\section*{Surface-wave-limited efficiency of a printed dipole on a thin substrate}

A horizontal dipole on a grounded slab feeds two lossless channels: the space wave, which leaves through the air, and the surface wave, which stays bound to the slab. The efficiency is defined here as
\begin{equation}
\eta=\frac{P_{\mathrm{sp}}}{P_{\mathrm{sp}}+P_{\mathrm{sw}}}.
\end{equation}
The problems below derive both powers for a thin slab and apply the result to GaAs.

\textbf{Model and conventions.} A perfect conductor lies at $z=0$. A lossless, nonmagnetic dielectric of relative permittivity $\varepsilon_r>1$ fills $0<z<h$, with air above. Both layers extend without limit sideways. A short dipole lies along $x$ on the top face, with uniform peak current $I$ (taken real) and length $\ell$, where $k_0\ell\ll1$. It is treated as a point source of moment $I\ell$. Time dependence is $e^{j\omega t}$. The free-space wave number is $k_0=\omega/c$ and the free-space impedance is $\eta_0=\sqrt{\mu_0/\varepsilon_0}$. The scaled quantities are
\begin{equation}
\kappa=k_0h,\qquad s=\frac{k_\rho}{k_0},\qquad u=\sqrt{1-s^2},\qquad q=\sqrt{\varepsilon_r-s^2},
\end{equation}
where $k_\rho$ is the wave number along the slab. Impedances written $z$ are divided by $\eta_0$.

\subsection*{Problem 1: Power as a sum over plane waves}

Express the power delivered by the dipole through the impedances that its plane-wave components see at the top face. Check the expression for a dipole in free space.

\textbf{Solution.} The dipole is a current sheet with the Fourier representation
\begin{equation}
\mathbf J_s=\hat{\mathbf x}\,\frac{I\ell}{4\pi^2}\iint e^{-j(k_xx+k_yy)}\,dk_x\,dk_y .
\end{equation}
Let $\phi$ be the angle between the in-plane wave vector and $\hat{\mathbf x}$. The current component along the wave vector has weight $\cos\phi$ and excites TM waves. The component across it has weight $\sin\phi$ in magnitude and excites TE waves.

At the sheet the tangential electric field is continuous, and the jump in tangential magnetic field equals the sheet current. Each component therefore feeds the air and the slab as two loads in parallel. With $Z$ the parallel impedance, the field opposing the current is $-ZJ$. Projecting back on $\hat{\mathbf x}$ gives
\begin{equation}
E_x(0)=-\frac{I\ell}{4\pi^2}\iint\left(Z_{\mathrm{TM}}\cos^2\phi+Z_{\mathrm{TE}}\sin^2\phi\right)dk_x\,dk_y .
\end{equation}
The delivered power is $P=-\tfrac12\mathrm{Re}\,[E_x(0)\,I\ell]$. The integral over $\phi$ gives $\pi$ for each polarization, so
\begin{equation}
P=\frac{\eta_0(k_0I\ell)^2}{8\pi}\int_0^\infty \mathrm{Re}\,(z_{\mathrm{TM}}+z_{\mathrm{TE}})\,s\,ds .
\label{eq:power}
\end{equation}

For the check, remove slab and conductor. Air then loads the sheet on both sides. Its wave impedances are $u$ for TM and $1/u$ for TE, so the parallel values are $u/2$ and $1/(2u)$. These are real for $s<1$ and imaginary for $s>1$. With $s\,ds=-u\,du$, the integral becomes
\begin{equation}
\int_0^1\left(\frac u2+\frac1{2u}\right)u\,du=\frac23,
\qquad P_{\mathrm{free}}=\frac{\eta_0(k_0I\ell)^2}{12\pi}.
\end{equation}
This equals the power found by integrating the far field of a short dipole, $|E|=\eta_0k_0I\ell\sin\vartheta/(4\pi r)$, over a sphere.

\subsection*{Problem 2: Impedances of the grounded slab}

Find the two loads at the top face, their form for a thin slab, and the real part of their parallel combination for $s<1$.

\textbf{Solution.} In the slab the wave impedances are $q/\varepsilon_r$ for TM and $1/q$ for TE. The conductor short-circuits this section of length $h$, so the slab presents a reactance $jx$ with
\begin{equation}
x_{\mathrm{TM}}=\frac{q}{\varepsilon_r}\tan(\kappa q),\qquad
x_{\mathrm{TE}}=\frac{\tan(\kappa q)}{q}.
\label{eq:x}
\end{equation}
For $\kappa\sqrt{\varepsilon_r}\ll1$ the tangent is replaced by its argument:
\begin{equation}
x_{\mathrm{TM}}\simeq\kappa\left(1-\frac{s^2}{\varepsilon_r}\right),\qquad x_{\mathrm{TE}}\simeq\kappa .
\label{eq:thin}
\end{equation}
For $s<1$ the air load $z_0$ is real, with $z_0=u$ for TM and $z_0=1/u$ for TE. Then
\begin{equation}
\mathrm{Re}\,\frac{1}{1/z_0+1/(jx)}=\frac{z_0x^2}{z_0^2+x^2}.
\label{eq:real}
\end{equation}
The small reactance nearly shorts the source, and the radiated power starts at second order in $\kappa$.

\subsection*{Problem 3: Space-wave power}

Find $P_{\mathrm{sp}}$ to leading order in $\kappa$ at fixed $\varepsilon_r$. Check the limit $\varepsilon_r\to1$ with an image dipole.

\textbf{Solution.} The space wave is the part $0<s<1$ of the power integral, where $u=\cos\theta$ and $\theta$ is the angle from the normal. Using $s\,ds=-u\,du$ and the real part above, the integral is
\begin{equation}
S_{\mathrm{sp}}=\int_0^1\left[\frac{x_{\mathrm{TM}}^2u^2}{u^2+x_{\mathrm{TM}}^2}+\frac{x_{\mathrm{TE}}^2u^2}{1+x_{\mathrm{TE}}^2u^2}\right]du .
\label{eq:Ssp}
\end{equation}
As $\kappa\to0$, the fractions $u^2/(u^2+x_{\mathrm{TM}}^2)$ and $1/(1+x_{\mathrm{TE}}^2u^2)$ tend to 1 for every $u>0$ and never exceed 1. The limit can therefore be taken inside the integral. With $s^2=1-u^2$,
\begin{equation}
S_{\mathrm{sp}}\simeq\kappa^2\int_0^1\left[\left(1-\frac{1-u^2}{\varepsilon_r}\right)^2+u^2\right]du .
\end{equation}
The first term integrates to $1-4/(3\varepsilon_r)+8/(15\varepsilon_r^2)$ and the second to $1/3$. Their sum is $4c_1/3$, where
\begin{equation}
c_1=1-\frac1{\varepsilon_r}+\frac{2}{5\varepsilon_r^2}.
\end{equation}
Hence
\begin{equation}
P_{\mathrm{sp}}\simeq\frac{\eta_0(k_0I\ell)^2}{6\pi}\,\kappa^2c_1 .
\label{eq:Psp}
\end{equation}

For $\varepsilon_r\to1$ the dipole sits in air at height $h$ above the conductor. Its opposite image multiplies the far field by $2\sin(\kappa\cos\theta)\simeq2\kappa\cos\theta$. The power in the upper half-space is then
\begin{equation}
P=\frac{\eta_0}{2}\left(\frac{k_0I\ell}{4\pi}\right)^2 4\kappa^2
\int_0^{2\pi}\!\!\int_0^1u^2\left[1-(1-u^2)\cos^2\phi\right]du\,d\phi .
\end{equation}
The double integral is $8\pi/15$, so $P=\eta_0(k_0I\ell)^2\kappa^2/(15\pi)$. The slab formula gives the same value, because $c_1\to2/5$.

\subsection*{Problem 4: Surface-wave power}

Show that TM$_0$ is the sole surface wave when $\kappa\sqrt{\varepsilon_r-1}<\pi/2$, and find the power it takes from the dipole.

\textbf{Solution.} For $s>1$ the field must decay upward, which requires $u=-jw$ with $w=\sqrt{s^2-1}>0$. Both loads are then reactive, and real power can come from a pole of the parallel impedance alone.

For TE the total admittance is $-j(w+1/x_{\mathrm{TE}})$. Under the stated condition $x_{\mathrm{TE}}>0$ for every $s>1$: the tangent is positive up to $s=\sqrt{\varepsilon_r}$, and beyond that point the ratio $\tan(\kappa q)/q$ becomes a positive hyperbolic expression. TE waves have no pole.

For TM, write $x$ for $x_{\mathrm{TM}}$. The parallel impedance is
\begin{equation}
z_{\mathrm{TM}}=\frac{wx}{j(x-w)},
\end{equation}
with a pole where $w=x(w)$. As $w$ rises from zero to $\sqrt{\varepsilon_r-1}$, $x$ falls steadily from a positive value to zero. Beyond this range $x$ is negative. There is one crossing, $w=w_p$, and it is the TM$_0$ wave.

To fix the contribution of the pole, give the slab a vanishing loss. A passive load has positive resistance, so $jx$ gains a positive real part and $x$ becomes $x-j\nu$ with $\nu\to0^+$. Near the pole
\begin{equation}
\mathrm{Re}\,z_{\mathrm{TM}}\to\frac{wx\,\nu}{(w-x)^2+\nu^2}\to\pi wx\,\delta(w-x).
\end{equation}
Since $s\,ds=w\,dw$, the surface-wave part of the power integral is
\begin{equation}
S_{\mathrm{sw}}=\int_0^\infty\pi w^2x\,\delta\bigl(w-x(w)\bigr)\,dw=\frac{\pi w_p^3}{1-x'(w_p)} .
\label{eq:Ssw}
\end{equation}
For the thin slab, $s^2=1+w^2$ gives $x=\kappa(1-1/\varepsilon_r-w^2/\varepsilon_r)$. To leading order
\begin{equation}
w_p\simeq\kappa\left(1-\frac1{\varepsilon_r}\right),
\end{equation}
and $x'(w_p)=-2\kappa w_p/\varepsilon_r$ is of order $\kappa^2$. Therefore
\begin{equation}
P_{\mathrm{sw}}\simeq\frac{\eta_0(k_0I\ell)^2}{8}\,\kappa^3\left(1-\frac1{\varepsilon_r}\right)^3 .
\label{eq:Psw}
\end{equation}
The surface wave carries one more power of $\kappa$ than the space wave.

\subsection*{Problem 5: Efficiency}

Combine the two powers, and determine the order in $\kappa$ to which the result is fixed.

\textbf{Solution.} The source strength cancels in the ratio:
\begin{equation}
\rho=\frac{P_{\mathrm{sw}}}{P_{\mathrm{sp}}}=\frac{3\pi}{4}\,\frac{k_0h}{c_1}\left(1-\frac1{\varepsilon_r}\right)^3 .
\end{equation}
The efficiency follows:
\begin{equation}
\boxed{\;\eta=\frac{1}{1+\dfrac{3\pi}{4}\,\dfrac{k_0h}{c_1}\left(1-\dfrac1{\varepsilon_r}\right)^3}\;}
\label{eq:eta}
\end{equation}

Now consider the dropped terms. In the TM part of $S_{\mathrm{sp}}$, the replacement of the fraction by 1 dropped $x^4/(u^2+x^2)$. If $X$ is the largest value of $x$ on $0<u<1$, the integral of this term is at most $\pi X^3/2$, which is of order $\kappa^3$. The corresponding TE term is of order $\kappa^4$, and so is the change from the tangents. Relative to the leading $\kappa^2$, the space-wave power is thus correct up to terms of order $\kappa$. The surface-wave power is correct up to relative terms of order $\kappa^2$. Since $\rho$ is itself of order $\kappa$,
\begin{equation}
\eta=1-\rho+O(\kappa^2).
\end{equation}
The boxed formula fixes the efficiency to first order in $k_0h$ at fixed $\varepsilon_r$.

\subsection*{Problem 6: Dipole on GaAs}

A short dipole lies on a grounded GaAs slab of thickness 100 $\mu$m and operates at 30 GHz. Find its surface-wave-limited efficiency, compare it with the full slab integrals, and find the thickness for an efficiency of 0.95. Then find the conductor resistance that halves the efficiency of the original design.

\textbf{Solution.} The static dielectric constant of GaAs at 300 K, $\varepsilon_r=$ 12.87 (compiled value, Rakita 2019), is taken as the permittivity at the operating frequency. The slab is modelled as lossless.

\textit{Conditions.} The free-space wavelength is 9.99 mm, so $k_0h=$ 0.0629. The thin-slab parameter is $k_0h\sqrt{\varepsilon_r}=$ 0.226. The mode condition of Problem 4 reads 0.217 $<\pi/2$. It is met, and TM$_0$ is the sole surface wave.

\textit{Efficiency.} The remaining factors are $c_1=$ 0.925 and $(1-1/\varepsilon_r)^3=$ 0.785. They give
\begin{equation}
\rho=0.126,\qquad \eta=0.888.
\end{equation}

\textit{Full slab.} Now keep the tangents in $x_{\mathrm{TM}}$ and $x_{\mathrm{TE}}$, evaluate $S_{\mathrm{sp}}$ numerically, and solve $w=x(w)$ for the pole. The resulting efficiency, $S_{\mathrm{sp}}/(S_{\mathrm{sp}}+S_{\mathrm{sw}})$, is 0.880. It differs from the closed formula by 0.0080.

\textit{Thickness for a target.} Solving the boxed formula for $h$ gives
\begin{equation}
h=\frac{4c_1}{3\pi k_0(1-1/\varepsilon_r)^3}\left(\frac1\eta-1\right).
\end{equation}
For $\eta=$ 0.95 the thickness is 41.9 $\mu$m.

\textit{Conductor resistance.} Thinning the slab also lowers the radiated power at fixed current. From Problems 1 and 3, $P_{\mathrm{sp}}/P_{\mathrm{free}}=2\kappa^2c_1$, which is 0.00731 for the original slab. Writing $P_{\mathrm{sp}}=\tfrac12R_{\mathrm{sp}}I^2$ defines the space-wave resistance
\begin{equation}
R_{\mathrm{sp}}=\frac{\eta_0(k_0\ell)^2}{3\pi}\,\kappa^2c_1 .
\end{equation}
For an assumed dipole length of 0.5 mm, $R_{\mathrm{sp}}=$ 0.0144 $\Omega$. The surface wave adds $\rho R_{\mathrm{sp}}$. With a series conductor resistance $R_c$, the efficiency becomes
\begin{equation}
\eta_{\mathrm{tot}}=\frac{R_{\mathrm{sp}}}{(1+\rho)R_{\mathrm{sp}}+R_c}.
\end{equation}
It falls to half of the surface-wave-limited value when $R_c=(1+\rho)R_{\mathrm{sp}}$, which is 0.0163 $\Omega$ for this model dipole. At fixed $\ell$ and frequency, $R_{\mathrm{sp}}$ scales as $h^2$. A thinner slab therefore reduces the surface-wave share while it tightens the demand on conductor resistance.

Adding the series resistance $R_c$ turns the surface-wave-limited efficiency into $\eta_{\mathrm{tot}}$, plotted here from the thin-slab formulas against the GaAs thickness, with the frequency held at 30 GHz, the dipole length at 0.5 mm and $R_c$ fixed along each curve. Without conductor loss the efficiency falls steadily as the slab thickens, whereas for the two smaller nonzero resistances it passes through a maximum, which lies at a thicker slab for the larger of them. For the largest resistance, 0.0163 $\Omega$, the efficiency rises over the whole range shown and is half of the lossless-conductor value at the original thickness.

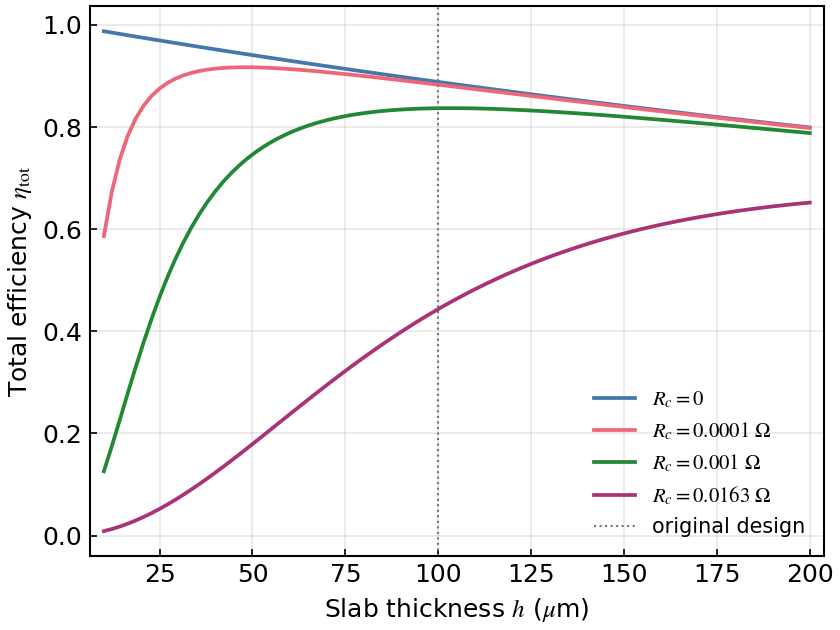

